Dear colleague,

In the scalar model below, your 100~nm grating images with a contrast of 0.519 from a binary mask of equal lines and spaces, and no choice of mask amplitudes raises it above 0.699 on your illumination ring.

\section*{Premises and dimensionless groups}

I take scalar waves of vacuum wavelength $\lambda$, a thin mask, and an aberration-free lens in focus. The pupil transmits with unit amplitude inside the numerical aperture $\mathrm{NA}$ and blocks everything outside. Lengths refer to the wafer side. The mask has pitch $p$ and a real, even amplitude transmission $\sum_m a_m e^{2\pi i m x/p}$, with $a_{-m}=a_m$ and $a_0,a_1>0$. The source consists of mutually incoherent points spread uniformly over a circle of radius $\sigma<1$, in units of the pupil radius. Contrast means $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

The problem has two lengths, $p$ and $\lambda/\mathrm{NA}$, with the immersion index contained in $\mathrm{NA}$. A common factor of the amplitudes cancels from $C$. When no order beyond the first passes, $C$ therefore depends on three numbers,
\begin{equation}
g=\frac{\lambda}{p\,\mathrm{NA}},\qquad \sigma,\qquad r=\frac{a_1}{a_0}.
\end{equation}
Your ArF immersion setting has $\lambda=193$~nm, $\mathrm{NA}=1.35$ and $\sigma=0.90$, so $g=1.430$.

\section*{The contrast}

The source point at azimuth $\phi$ sends order $m$ to the pupil position $(\sigma\cos\phi+mg,\ \sigma\sin\phi)$. The zeroth order passes because $\sigma<1$. Order $\mp1$ passes when
\begin{equation}
\pm\cos\phi>u,\qquad u=\frac{\sigma^2+g^2-1}{2\sigma g}.
\end{equation}
I work in the window
\begin{equation}\label{window}
\max\left(\sqrt{1-\sigma^2},\ \frac{1+\sigma}{2}\right)<g<1+\sigma .
\end{equation}
The first lower bound makes $u>0$, so no source point passes both first orders. The second excludes all higher orders, since order $m$ stays at least $|m|g-\sigma$ from the axis. The upper bound then makes $u<1$, so the two arcs exist. Each spans an angle $2\arccos u$, and together they cover the fraction
\begin{equation}\label{frac}
f=\frac{2}{\pi}\arccos u
\end{equation}
of the ring. A point on these arcs gives the intensity $|a_0+a_1e^{\pm2\pi ix/p}|^2$, and any other point gives $a_0^2$. Averaging over the ring yields
\begin{equation}
I(x)=a_0^2+fa_1^2+2fa_0a_1\cos\frac{2\pi x}{p},
\end{equation}
\begin{equation}\label{contrast}
C=\frac{2fa_0a_1}{a_0^2+fa_1^2}=\frac{2fr}{1+fr^2}.
\end{equation}
At fixed $r$, $C$ increases with $f$. Your setting lies inside \eqref{window}, with $u=0.720$ and $f=0.4879$.

\section*{Weak and strong first orders}

Expanding \eqref{contrast} in $fr^2$ or in its inverse gives
\begin{equation}\label{rlimits}
C=\begin{cases}
2fr\,(1-fr^2+\dots), & fr^2\ll1,\\[4pt]
\dfrac{2}{r}\left(1-\dfrac{1}{fr^2}+\dots\right), & fr^2\gg1.
\end{cases}
\end{equation}
In the first regime the zeroth order dominates the mean intensity. In the second the first orders dominate it, so that mean and modulation both scale as $f$ and the source geometry drops out of the leading term. The two regimes join through
\begin{equation}
C=\frac{\sqrt f}{\cosh\ln(r/r_*)},\qquad r_*=\frac{1}{\sqrt f}.
\end{equation}
The crossover $r_*$ is thus also the maximum, $C=\sqrt f$. For you, $r_*=1.43$.

A binary mask with open fraction $D$ has $r=\sin(\pi D)/(\pi D)<1<r_*$, so it cannot reach this maximum. As a model mask I assume equal lines and spaces, with amplitude $1$ in the spaces and $-\tau$ in the lines, where $0\le\tau<1$. Its Fourier coefficients are
\begin{equation}
a_0=\frac{1-\tau}{2},\qquad a_1=\frac{1+\tau}{\pi}.
\end{equation}
The binary case $\tau=0$ has $fr^2=0.198$ and $C=0.519$; the first line of \eqref{rlimits} gives 0.621 with one term and 0.498 with two. An assumed line transmission $\tau^2=0.06$ gives $r=1.05$ and $C=0.666$. The maximum requires $\tau^2=0.148$, and it lowers the mean intensity from the binary value 0.299 to 0.189, relative to a clear mask.

\section*{Small and large pitch}

Since $\partial u/\partial g=(g^2+1-\sigma^2)/(2\sigma g^2)>0$, contrast at fixed $r$ rises with pitch throughout the window. It vanishes at and below the cutoff $p_c=\lambda/[(1+\sigma)\mathrm{NA}]=75.2$~nm. Measure the distance from cutoff by $\delta=1+\sigma-g=(1+\sigma)(1-p_c/p)$. Then $1-u=\delta(2-\delta)/(2\sigma g)$, and $1-u=2\sin^2(\pi f/4)$ turns \eqref{frac} into
\begin{equation}
f=\frac{4}{\pi}\arcsin\sqrt{\frac{\delta(2-\delta)}{4\sigma(1+\sigma-\delta)}}.
\end{equation}
For small $\delta$ at fixed $\sigma$,
\begin{equation}\label{edge}
f=\frac{4}{\pi}\sqrt{\frac{\delta}{2\sigma(1+\sigma)}}
\left[1+\frac{1+3\sigma-3\sigma^2}{12\sigma(1+\sigma)}\,\delta+O(\delta^2)\right].
\end{equation}
At your $\delta=0.470$ the leading term gives 0.4722 and the corrected form 0.4859, against the full value 0.4879.

With a fixed mask, $C\simeq2rf$ vanishes as $\delta^{1/2}$. Its leading relative correction is the term $-fr^2$ of \eqref{rlimits}, itself of order $\delta^{1/2}$. With the mask retuned to $r_*$ at each pitch, $C=\sqrt f$ vanishes more slowly, as $\delta^{1/4}$. For a fixed $r\gg1$, the square-root rise crosses over to the plateau $2/r$ where $fr^2=1$, which by \eqref{edge} is at
\begin{equation}
\delta_\times\simeq\frac{\pi^2\sigma(1+\sigma)}{8r^4}.
\end{equation}

The large-pitch end depends on which lower bound in \eqref{window} is the greater, and the two are equal at $\sigma=3/5$. For $\sigma<3/5$ the window ends at $g_0=\sqrt{1-\sigma^2}$, where the arcs fill the ring. With $\eta=g-g_0$ we have $u=\eta(2g_0+\eta)/[2\sigma(g_0+\eta)]$, so
\begin{equation}
f=1-\frac{2\eta}{\pi\sigma}\left(1-\frac{\eta}{2g_0}\right)+O(\eta^3),
\end{equation}
and $C$ approaches the two-beam value $2r/(1+r^2)$. For $\sigma>3/5$ the second orders reach the pupil first, at $p=2p_c$, where $u=(5\sigma-3)/(4\sigma)$. Your window thus ends at 150~nm, with $f=0.726$ and a binary-mask contrast of 0.715.

The rise of contrast with pitch follows from \eqref{frac} and \eqref{contrast}, and is plotted across your window, at $\lambda=193$~nm, $\mathrm{NA}=1.35$ and $\sigma=0.90$, for the binary mask, the attenuating mask with $\tau^2=0.06$, and a mask retuned to $r_*$ at each pitch. The two fixed masks leave the cutoff at 75.2~nm as $\delta^{1/2}$, while the retuned mask rises as $\delta^{1/4}$ and bounds them from above. The attenuating mask nearly reaches this bound at large pitch, whereas the binary mask stays well below it.

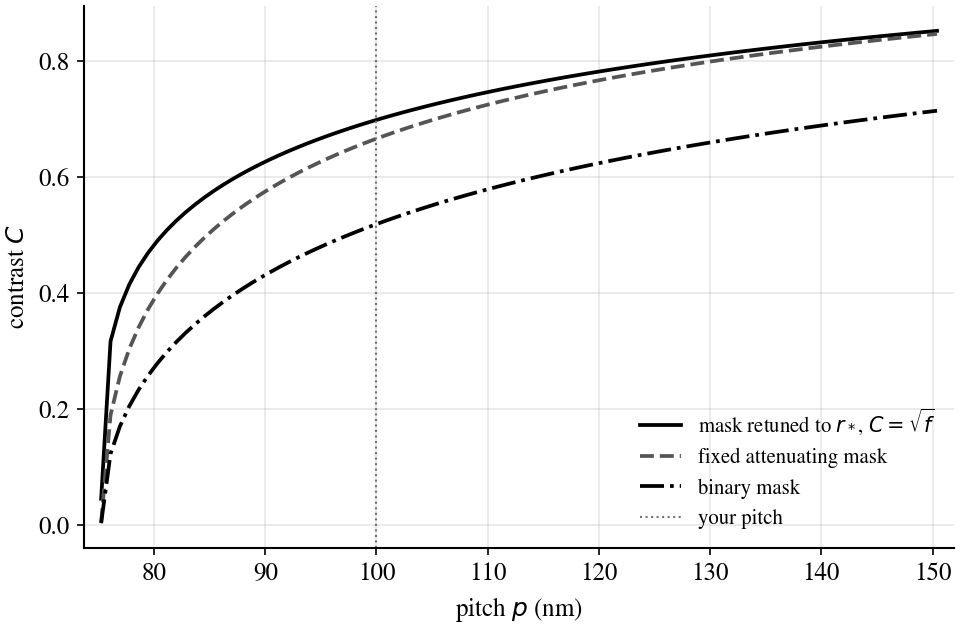

\section*{Small and large rings}

As $\sigma\to0$ the window shrinks onto $g=1$. Put $g=1+\sigma w$ with fixed $0<w<1$. Then $u=w+\sigma(1-w^2)/2+O(\sigma^2)$, and
\begin{equation}
f=\frac{2}{\pi}\arccos w-\frac{\sigma}{\pi}\sqrt{1-w^2}+O(\sigma^2).
\end{equation}
Within the window, $f$ therefore falls from $1$ to $0$ over a range of width $\sigma+O(\sigma^2)$ in $g$.

At fixed $1<g<2$ the window reads $g-1<\sigma<1$. Near its upper end, $u=g/2+(1-\sigma)(g^2-2)/(2g)+\dots$, which gives
\begin{equation}
f=\frac{2}{\pi}\arccos\frac g2-\frac{2(g^2-2)}{\pi g\sqrt{4-g^2}}\,(1-\sigma)+O\big((1-\sigma)^2\big).
\end{equation}
The correction changes sign at $g=\sqrt2$ because a maximum of $f$ crosses the pupil edge there. With $\sigma_*=\sqrt{g^2-1}$ and $\ell=\ln(\sigma/\sigma_*)$, we have $u=(\sigma_*/g)\cosh\ell$, and hence
\begin{equation}\label{peak}
f=\frac{2}{\pi}\arcsin\frac1g-\frac{\sigma_*}{\pi}\,\ell^2+O(\ell^4).
\end{equation}
For $1<g<\sqrt2$ the best ring is $\sigma_*$. For $\sqrt2<g<2$ contrast grows all the way to the pupil edge. The crossover pitch is $\lambda/(\sqrt2\,\mathrm{NA})=101.1$~nm, just above yours, so your formal optimum $\sigma_*=1.02$ lies just outside the pupil. The two terms of \eqref{peak} give $f=0.4879$ for your ring. Taking $\sigma\to1$ would raise $f$ to 0.4930 and the binary-mask contrast by 0.87 percent of its value.

For a ring of finite width, take a uniformly filled annulus between $\sigma-h$ and $\sigma+h<1$, with every radius satisfying \eqref{window}. The intensity is linear in $f$, so \eqref{contrast} holds with the area average
\begin{equation}
\bar f=\frac{1}{2h\sigma}\int_{\sigma-h}^{\sigma+h}s\,f(s)\,ds
=f+\frac{h^2}{6}\left(f''+\frac{2f'}{\sigma}\right)+O(h^4),
\end{equation}
where primes denote derivatives with respect to the radius. An assumed half-width $h=0.05$ gives $\bar f=0.4876$ in place of 0.4879.

\section*{Local exponents at your setting}

Differentiating \eqref{frac} and \eqref{contrast}, with $K=\pi f\sigma g\sqrt{1-u^2}\,(1+fr^2)$, gives
\begin{equation}
\frac{\partial\ln C}{\partial\ln p}=\frac{g^2+1-\sigma^2}{K},\qquad
\frac{\partial\ln C}{\partial\ln\sigma}=\frac{g^2-1-\sigma^2}{K},\qquad
\frac{\partial\ln C}{\partial\ln r}=\frac{1-fr^2}{1+fr^2}.
\end{equation}
Because they enter through $g$, $\mathrm{NA}$ has the same exponent as $p$, and $\lambda$ the opposite one. For the binary model mask the exponents are 1.36 for pitch, 0.143 for ring radius and 0.670 for amplitude ratio. For equal small fractional changes, your contrast therefore responds most to pitch, aperture or wavelength, less to the mask ratio, and least to the ring radius.